# Ehrenfest-TDDFT with a nucleus that is not free

**Student:** Ehrenfest-TDDFT is supposed to conserve energy when no field is applied. But a proton dragged through aluminium at constant velocity keeps its kinetic energy while it excites electrons. Where does their energy come from?

**Lecturer:** From whatever drags it. The conservation law assumes that each nucleus obeys Newton's equation with the Ehrenfest force and the applied field. Let us derive the balance and postpone that assumption to the last step.

Use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Take a finite piece of metal with classical nuclei of masses $M_I$, charges $Z_I$ and positions $\mathbf R_I$, and $N$ electrons of density $n$. The orbitals have fixed occupations, vanish at infinity and obey

$$i\partial_t\varphi_j=\hat h\varphi_j,\qquad \hat h=-\tfrac12\nabla^2+v_s,\qquad v_s=v_{\rm ext}+v_H+v_{xc}+\boldsymbol{\mathcal E}\cdot\mathbf r .$$

Here $v_{\rm ext}=-\sum_I Z_I/|\mathbf r-\mathbf R_I|$, $v_H$ and $v_{xc}$ are the Hartree and exchange-correlation potentials, and $\boldsymbol{\mathcal E}(t)$ is a uniform applied field. The energy and the Ehrenfest force are

$$E=T_{\rm nuc}+V_{nn}+T_s+E_H+\int n\,v_{\rm ext}\,d^3r+E_{xc},$$

$$\mathbf F_I=-\nabla_I\Big(V_{nn}+\int n\,v_{\rm ext}\,d^3r\Big).$$

$T_{\rm nuc}$ and $T_s$ are the nuclear and Kohn–Sham kinetic energies, $V_{nn}$ is the nuclear repulsion, $E_H$ is the Hartree energy, and the gradient is taken at fixed $n$.

**Student:** I would suspect $E_{xc}$ first. A time-dependent $v_{xc}$ need not come from an energy.

**Lecturer:** We define it by $\dot E_{xc}=\int v_{xc}\,\partial_t n\,d^3r$. For a potential with memory, that makes $E_{xc}$ an integral along the history. For an adiabatic potential, the derivative of a functional of the instantaneous density, the chain rule makes $E_{xc}$ that functional, a state function. The next steps hold either way.

Since $\hat h$ commutes with itself, $[\hat h,-\tfrac12\nabla^2]=-[\hat h,v_s]$, and Ehrenfest's theorem gives $\dot T_s=-\int v_s\,\partial_t n\,d^3r$. Also $\dot E_H=\int v_H\,\partial_t n\,d^3r$, and

$$\frac{d}{dt}\Big(V_{nn}+\int n\,v_{\rm ext}\,d^3r\Big)=\int v_{\rm ext}\,\partial_t n\,d^3r-\sum_I\mathbf F_I\cdot\dot{\mathbf R}_I .$$

Add these rates to $\dot E_{xc}$ and $\dot T_{\rm nuc}=\sum_I M_I\ddot{\mathbf R}_I\cdot\dot{\mathbf R}_I$. The integrals containing $v_{\rm ext}$, $v_H$ and $v_{xc}$ cancel. With the dipole moment $\mathbf d=\sum_I Z_I\mathbf R_I-\int n\,\mathbf r\,d^3r$,

$$\frac{dE}{dt}=\boldsymbol{\mathcal E}\cdot\dot{\mathbf d}+\sum_I\mathbf G_I\cdot\dot{\mathbf R}_I,\qquad \mathbf G_I\equiv M_I\ddot{\mathbf R}_I-\mathbf F_I-Z_I\boldsymbol{\mathcal E}.\tag{1}$$

The assumption enters here: it sets every $\mathbf G_I=0$ and leaves the power of the applied field. For a prescribed path, $\mathbf G_I$ is the constraint force needed to maintain it.

**Student:** Then momentum should fail too.

**Lecturer:** The electronic momentum changes at the rate $-\int n\nabla v_s\,d^3r$. The Hartree part vanishes because the pair force is antisymmetric. Translation invariance gives $\sum_I\mathbf F_I=\int n\nabla v_{\rm ext}\,d^3r$, so the electron–nucleus forces cancel in the total momentum $\mathbf P$:

$$\frac{d\mathbf P}{dt}=\Big(\sum_I Z_I-N\Big)\boldsymbol{\mathcal E}-\int n\nabla v_{xc}\,d^3r+\sum_I\mathbf G_I .\tag{2}$$

With free nuclei and no field, conservation requires $\int n\nabla v_{xc}\,d^3r=0$. From now on take an adiabatic local potential, $v_{xc}=e_{xc}'(n)$, with $e_{xc}$ the energy per volume. Then $n\nabla v_{xc}=\nabla(nv_{xc}-e_{xc})$ integrates to zero, and $E$ is a state function.

Switch off the field, hold the host nuclei at rest and impose $\mathbf R=\mathbf ut$ on the proton. The host constraints contribute to (2) but do no work. The proton has $\mathbf G=-\mathbf F$, so

$$\frac{dE}{dt}=Su,\qquad S\equiv-\mathbf F\cdot\mathbf u/u .\tag{3}$$

The correction is the stopping force $S$ times the speed.

**Student:** But a very heavy free nucleus moves at nearly constant velocity and conserves $E$. Surely the correction disappears with increasing mass.

**Lecturer:** The mass does not occur in (3), since the electrons respond to the path. A free nucleus pays $Su$ out of its kinetic energy, however small the resulting change of velocity. The constraint pays it instead, and $E$ does not include the agent of the constraint.

**Student:** You have named the correction without calculating it.

**Lecturer:** To calculate it, replace the aluminium by a model metal: an unpolarised electron gas at zero temperature on a rigid uniform background, with density $n_0=k_F^3/3\pi^2$. Take the bulk limit and the steady state. Keep local exchange and omit correlation, so that $v_{xc}=-(3n/\pi)^{1/3}$ and the kernel is $f_x=dv_{xc}/dn=-\pi/k_F^2$. Work to lowest order in the projectile charge $Z$ and in $u/k_F$.

The projectile's potential has Fourier components $V_q=-4\pi Z/q^2$, each varying as $e^{i\mathbf q\cdot\mathbf r-i\omega t}$ with $\omega=\mathbf q\cdot\mathbf u$. Each induces a density $\chi V_q$, where the retarded response follows from the Kohn–Sham response $\chi_0$:

$$\chi=\frac{\chi_0}{1-(4\pi/q^2+f_x)\chi_0}.$$

The force on the projectile is the integral of the induced density times the gradient of that potential. Because $\operatorname{Re}\chi$ is even in $\omega$ and $\operatorname{Im}\chi$ is odd,

$$\mathbf F=\int\frac{d^3q}{(2\pi)^3}\,\mathbf q\,V_q^2\,\operatorname{Im}\chi(q,\mathbf q\cdot\mathbf u).\tag{4}$$

Here $\chi_0$ is the Lindhard function. To first order in $\omega$, with $x=q/2k_F$ and the step function $\Theta$,

$$\chi_0=-\frac{k_F}{\pi^2}L(x)-\frac{i\omega}{2\pi q}\,\Theta(1-x),\qquad L(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right| .$$

The static denominator of $\chi$ is therefore

$$D(x)=1+\lambda\,\frac{1-x^2}{x^2}\,L(x),\qquad \lambda=\frac1{\pi k_F},$$

and $\operatorname{Im}\chi=-\omega/(2\pi qD^2)$ for $x<1$. Insert this in (4). The angular average of $\cos^2\theta$ is $1/3$, which leaves

$$S=\gamma u,\qquad \gamma=\frac{4Z^2}{3\pi}J,\qquad J=\int_0^1\frac{dx}{x\,D(x)^2}.\tag{5}$$

The first correction to the energy balance is $dE/dt=\gamma u^2$. It is positive and of second order in both charge and speed.

**Student:** Second order in both sounds small.

**Lecturer:** Take an assumed density parameter $r_s=2$, where $n_0=3/(4\pi r_s^3)$. The numbers that follow belong to this model and are not measured properties of aluminium. In atomic units $k_F=0.960$, $\lambda=0.332$ and $J=0.523$, so $Z=1$ gives $\gamma=0.222$.

Impose $u=0.2$, which is 4.38 × 10⁵ m/s, or $u/k_F=0.208$. The proton's kinetic energy is 999 eV, and the stopping force is 22.8 eV/nm. The constraint on the proton thus adds 3.66 × 10⁻⁹ N to the momentum balance (2). The energy, which would be constant with free nuclei, rises at 9.99 eV/fs.

Over a path of $s=1$ nm, $E$ gains 22.8 eV, or 2.3 percent of the proton's kinetic energy.

**Student:** With so small a percentage, why can I not ignore it?

**Lecturer:** Because it is all the energy the electrons receive. The percentage measures something else, namely how far the imposed motion departs from free motion. Release a proton of mass $M$, and assume that (5) holds at its instantaneous speed. Then $M\dot u=-\gamma u$, so its speed decays with the time constant $M/\gamma=200$ fs.

Along the path $du/ds=-\gamma/M$. From an initial speed $u_0$ it loses the fraction $s/\ell$, where $\ell=Mu_0/\gamma=87.5$ nm. Over our path that is 1.1 percent, and the energy ratio I quoted is $2s/\ell$. For $s\ll\ell$ the free and the driven proton deposit nearly the same energy, yet one conserves $E$ and the other raises it by the whole deposit.

The path length $s$ runs almost up to $\ell$ in the figure, which compares the deposit and the gain in $E$ for the two protons at $r_s=2$, $Z=1$ and $u_0=0.2$. The driven proton deposits $\gamma u_0s$, all of it a gain in $E$, while the released proton deposits $\tfrac12Mu_0^2\,[1-(1-s/\ell)^2]$ and leaves $E$ unchanged. The two deposits start with the same slope and separate as the released proton slows, its deposit levelling off at its initial kinetic energy of 999 eV.

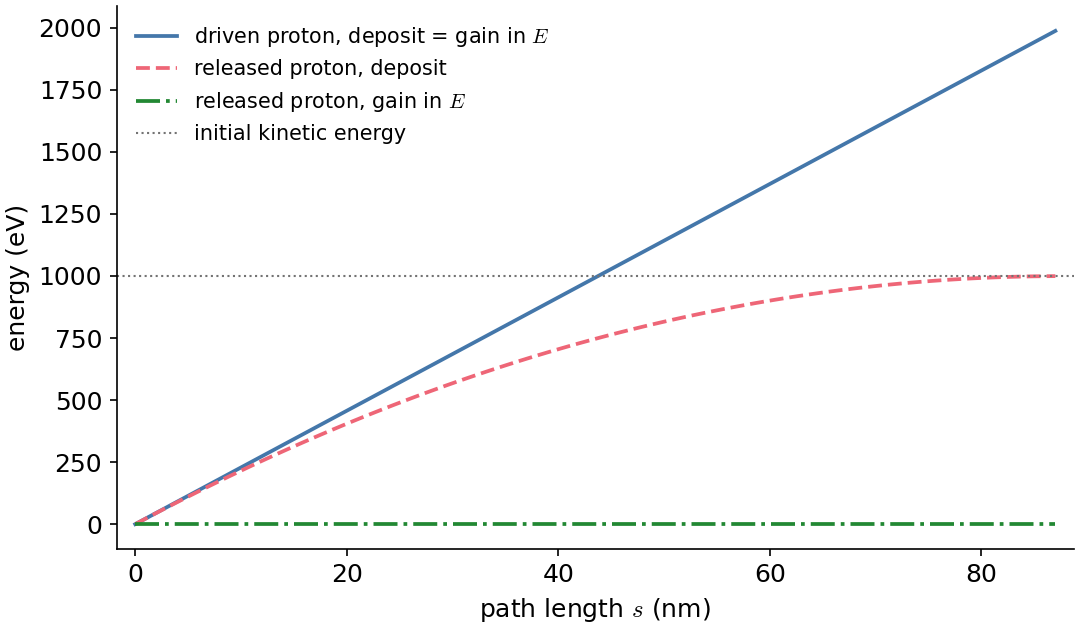

**Student:** I still object to the expansion in $Z$. Is a proton a weak perturbation?

**Lecturer:** Test it with the induced density at a proton at rest, $\delta n(0)=\int\chi(q,0)V_q\,d^3q/(2\pi)^3$. Wave numbers below $2k_F$ contribute

$$\frac{\delta n_<(0)}{n_0}=12Z\lambda\int_0^1\frac{L(x)}{D(x)}\,dx=1.58.$$

Larger wave numbers add to this, because $0<L<1$ and $\lambda<1$ keep $D$ positive. The induced density there exceeds the unperturbed one, so your objection stands: (5) is the model's $Z^2$ term, and this calculation puts no bound on the higher orders.

Equations (1) to (3), however, used no expansion in $Z$ or $u$. Whatever stopping force the electrons exert, with the field off and the host at rest the conserved quantity is

$$E(t)-\int_0^t S(t')\,u\,dt' .$$